ONSAGER–MACHLUP ACTION AND PROPAGATOR OF THE ORNSTEIN–UHLENBECK PROCESS
A guided chain of problems, ending at a silicon bolometer island

Conventions. The process obeys dx/ds = −γx + ξ(s), with γ > 0 and Gaussian white noise ξ of zero mean and correlation ⟨ξ(s)ξ(s′)⟩ = 2D δ(s − s′). The running time is s, the final time is t, the initial value is x₀ and the final value is x. A dot means d/ds. The propagator K(x,t|x₀) is the probability density of x at time t, given x₀ at time 0. At each line marked "Predict", cover what follows and commit to an answer.

PROBLEM 1. From a heat balance to γ and D

An island of heat capacity C is tied by a thermal conductance G to a bath at T₀. Its temperature is T₀ + θ, and a random power P(s), Gaussian and white, flows through the link. Take C and G as constants. Find γ and D for x = θ.

Predict: does a larger C make the stationary fluctuation of θ larger or smaller?

Solution. Energy conservation reads C dθ/ds = −Gθ + P(s). Division by C gives the standard form with

γ = G/C, ξ = P/C.

The strength D follows from equilibrium. Noise that entered a time s ago has decayed by exp(−γs), so the stationary variance is

⟨θ²⟩ = ∫₀^∞ 2D exp(−2γs) ds = D/γ.

In the canonical ensemble the energy variance is k_B T₀² C. With θ = δE/C this becomes ⟨θ²⟩ = k_B T₀²/C, which falls as C grows. Equating the two variances gives

D = γ k_B T₀²/C = k_B T₀² G/C².

Since P = Cξ, the power noise has ⟨P(s)P(s′)⟩ = 2k_B T₀² G δ(s − s′).

PROBLEM 2. The weight of a path

Cut the interval from 0 to t into N steps of length ε = t/N. Find the joint density of x₁, …, x_N, and its form for small ε.

Predict: the noise in each step is Gaussian. Which combination of ẋ and x must then appear squared in the exponent?

Solution. Evaluate the drift at the start of each step:

xₙ₊₁ = xₙ − γε xₙ + wₙ.

The wₙ are independent Gaussians of variance 2Dε. Write Δₙ = xₙ₊₁ − xₙ. Then wₙ = Δₙ + γε xₙ, and the change of variables from the w's to the x's is triangular with unit diagonal, so its Jacobian is 1. The joint density is

(4πDε)^(−N/2) exp[−Σₙ (Δₙ + γε xₙ)²/(4Dε)].

Replacing Δₙ/ε by ẋ gives the formal path weight exp(−S) with the Onsager–Machlup action

S[x] = ∫₀ᵗ (ẋ + γx)²/(4D) ds.

The squared combination is the noise that the path requires.

One convention remains. The sum above uses the starting point of each step, whereas ordinary calculus, in which 2xẋ = d(x²)/ds, belongs to the midpoint mₙ = (xₙ + xₙ₊₁)/2. Insert xₙ = mₙ − Δₙ/2 into one term of the sum:

(Δₙ + γε xₙ)²/(4Dε) = (Δₙ + γε mₙ)²/(4Dε) − γΔₙ²/(4D) − γ²ε mₙΔₙ/(4D) + γ²ε Δₙ²/(16D).

Now sum over n and let ε → 0.

• ΣΔₙ² tends to 2Dt in mean square. The squares wₙ² have mean 2Dε and variance 8D²ε², so their sum has mean 2Dt and variance 8D²tε, while the drift part of Δₙ adds terms that vanish with ε.
• ΣmₙΔₙ = (x² − x₀²)/2 telescopes, so its product with ε vanishes.
• εΣΔₙ² vanishes as well.

What survives is the shift −γt/2. In midpoint form the weight is therefore

exp(−S[x] + γt/2).

The extra factor depends on t but on neither endpoint. From here on S is read with the midpoint rule.

PROBLEM 3. The extremal path

Find the path that makes S stationary with x(0) = x₀ and x(t) = x.

Predict: the noise-free equation ẋ = −γx has one free constant, but two endpoints are prescribed. What must the order of the new equation be?

Solution. The integrand is L = (ẋ + γx)²/(4D). Its derivatives are

∂L/∂ẋ = (ẋ + γx)/(2D), ∂L/∂x = γ(ẋ + γx)/(2D).

The Euler–Lagrange equation d(∂L/∂ẋ)/ds = ∂L/∂x gives ẍ + γẋ = γẋ + γ²x, hence

ẍ = γ²x.

This second-order equation has the general solution

x_cl(s) = A exp(γs) + B exp(−γs).

The start requires A + B = x₀. The end requires A exp(γt) + B exp(−γt) = x. Eliminating B yields

A = [x − x₀ exp(−γt)] / [exp(γt) − exp(−γt)], B = x₀ − A.

The decaying part is relaxation. The growing part measures how far the endpoint differs from the relaxed value x₀ exp(−γt): if they agree, A = 0 and the path is pure relaxation.

PROBLEM 4. The action of the extremal path

Evaluate S on x_cl.

Predict: for which final x should the action vanish?

Solution. The decaying part solves the noise-free equation, so it drops out of the required noise:

ẋ_cl + γx_cl = 2γA exp(γs).

The action is then a single exponential integral:

S_cl = (γ²A²/D) ∫₀ᵗ exp(2γs) ds = γA² [exp(2γt) − 1]/(2D).

To insert A, factor exp(γt) out of its denominator:

A² = exp(−2γt) [x − x₀ exp(−γt)]² / [1 − exp(−2γt)]².

Since exp(−2γt)[exp(2γt) − 1] = 1 − exp(−2γt), one power of the bracket cancels, and

S_cl = γ [x − x₀ exp(−γt)]² / {2D [1 − exp(−2γt)]}.

It vanishes at x = x₀ exp(−γt), the endpoint that needs no noise.

PROBLEM 5. All the other paths

Sum over every path between the endpoints and obtain K, including its prefactor.

Predict: write a path as x_cl + η with η(0) = η(t) = 0. Can the sum over η depend on x or x₀?

Solution. Expanding the square gives S_cl, a cross term and a term quadratic in η. With u = ẋ_cl + γx_cl the cross term is

∫₀ᵗ u(η̇ + γη)/(2D) ds.

Problem 4 showed that u is proportional to exp(γs), so u̇ = γu. Integration by parts, with η zero at both ends, turns ∫uη̇ ds into −∫γuη ds. The cross term cancels completely.

In the quadratic term, 2γηη̇ = γ d(η²)/ds integrates to zero. Therefore

S[x_cl + η] = S_cl + ∫₀ᵗ (η̇² + γ²η²)/(4D) ds.

Two consequences follow. The last integral is nonnegative, so x_cl is a minimum of S. That integral also contains neither x nor x₀, so the sum over η yields a function of t alone:

K(x,t|x₀) = 𝒩(t) exp(−S_cl).

Total probability fixes 𝒩. Define

v(t) = (D/γ)[1 − exp(−2γt)].

Then S_cl = [x − x₀ exp(−γt)]²/(2v), and the Gaussian integral over x gives 𝒩 = 1/√(2πv). The propagator is

K(x,t|x₀) = √(γ/{2πD[1 − exp(−2γt)]}) exp(−γ[x − x₀ exp(−γt)]²/{2D[1 − exp(−2γt)]}).

The midpoint factor exp(γt/2) from Problem 2 is part of 𝒩. Dividing it out leaves the contribution of the η paths themselves:

F(t) = √(γ/[4πD sinh(γt)]).

PROBLEM 6. A check without extremal paths

Confirm K directly from the time steps of Problem 2.

Predict: after N steps, is the density of x_N Gaussian at finite N, or does it become so in the limit?

Solution. Let a = 1 − γε. Iterating xₙ₊₁ = a xₙ + wₙ gives

x_N = aᴺ x₀ + Σₙ a^(N−1−n) wₙ, n = 0, …, N − 1.

This is a constant plus a sum of independent Gaussians, so it is Gaussian at every N. Its mean aᴺx₀ tends to x₀ exp(−γt). Its variance is a geometric sum:

2Dε (1 − a^(2N))/(1 − a²) = (D/γ)(1 − a^(2N))/(1 − γε/2).

As ε → 0 this tends to v(t). Mean and variance determine a Gaussian, so the path sum is confirmed, prefactor included.

Differentiating K also verifies the Fokker–Planck equation

∂K/∂t = γ ∂(xK)/∂x + D ∂²K/∂x².

For t → ∞ the memory of x₀ is lost and the variance becomes D/γ, the equilibrium value used in Problem 1.

PROBLEM 7. Numbers for a silicon island

A silicon island of mass 10⁻⁹ kg sits at T₀ = 0.3 K. In this model its lattice is the sole store of energy and follows the bulk Debye law. The link has an assumed conductance G = 10⁻¹² W/K. Find C, the relaxation time, the stationary spread of θ and D.

Predict: if G is doubled, which of these four quantities change?

Solution. For T₀ far below the Debye temperature Θ, the Debye law for n atoms is

C = (12π⁴/5) n k_B (T₀/Θ)³.

Silicon has Θ = 645 K (compiled value, M. Råsander 2015). With an atomic mass of 28.085 amu the island holds n = 2.14 × 10¹⁶ atoms, and

C = 6.96 × 10⁻¹⁵ J/K.

The relaxation time is 1/γ = C/G = 6.96 ms. The stationary standard deviation is

σ = √(k_B T₀²/C) = 13.4 µK.

The diffusion constant in temperature is D = γσ² = 2.56 × 10⁻⁸ K²/s.

Doubling G halves the relaxation time and doubles D, while C and σ stay the same.

The constancy of C can be checked within the model. Under the T³ law, a temperature change θ alters C by the fraction 3θ/T₀ to first order. At θ = σ this fraction is 1.34 × 10⁻⁴.

PROBLEM 8. Forecast and return of a fluctuation

At time 0 the island is found at θ₀ = 20 µK above the bath. (a) What is the distribution of θ after t = 5 ms, and how probable is a value above θ₀? (b) Suppose θ is again equal to θ₀ at that time. Which path has the least action, and what power drives it?

Predict for (b): does the least-action path stay at θ₀, rise above it, or sag below it?

Solution (a). The decay factor is exp(−γt) = 0.488. By Problem 5 the distribution is Gaussian with

mean θ₀ exp(−γt) = 9.75 µK,
standard deviation √v = σ√[1 − exp(−2γt)] = 11.7 µK.

Integrating K from θ₀ upward gives the probability

½ erfc{[θ₀ − θ₀ exp(−γt)]/√(2v)} = 0.190.

It lies below one half because the mean has relaxed below θ₀.

Solution (b). Setting both endpoints equal to θ₀ makes the path of Problem 3 symmetric about s = t/2. Its middle value is

θ_cl(t/2) = θ₀/cosh(γt/2) = 18.8 µK.

Since cosh(γt/2) > 1, the path sags. To see what the sag saves, compare two actions.

Least-action path: S_cl = (θ₀²/2σ²) tanh(γt/2) = 0.386.
Path held at θ₀: S_hold = (θ₀²/2σ²)(γt/2) = 0.402.

The first follows from Problem 4 with x = x₀ = θ₀, because [1 − exp(−γt)]²/[1 − exp(−2γt)] = tanh(γt/2). The second follows from inserting ẋ = 0 and x = θ₀ into S. As tanh z < z for z > 0, holding the temperature constant costs more action at every t > 0.

For which return times does the sag save a substantial amount of action? The plot shows S_cl and S_hold against t, with θ₀ = 20 µK, σ = 13.4 µK and 1/γ = 6.96 ms held fixed. The two nearly coincide at short t, but at long t S_hold keeps rising linearly while S_cl levels off towards θ₀²/2σ² = 1.12.

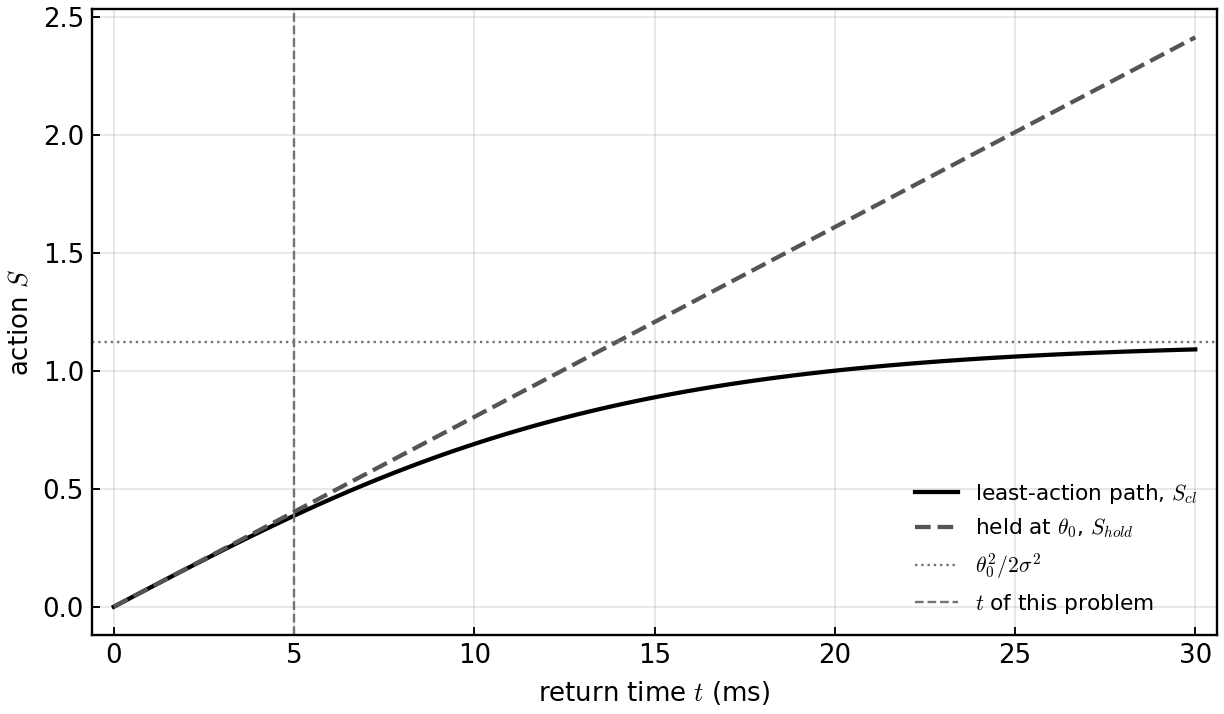

Predict once more: is the driving power on the least-action path constant, strongest early, or strongest late?

The power is P = C(θ̇ + γθ) = 2GA exp(γs), which grows with time. It starts at 1.31 × 10⁻¹⁷ W and ends at

P(t) = 2G[θ₀ − θ₀ exp(−γt)]/[1 − exp(−2γt)] = 2.69 × 10⁻¹⁷ W.

Heat delivered early has longer to leak through the link, so the least-action history delivers its strongest power last.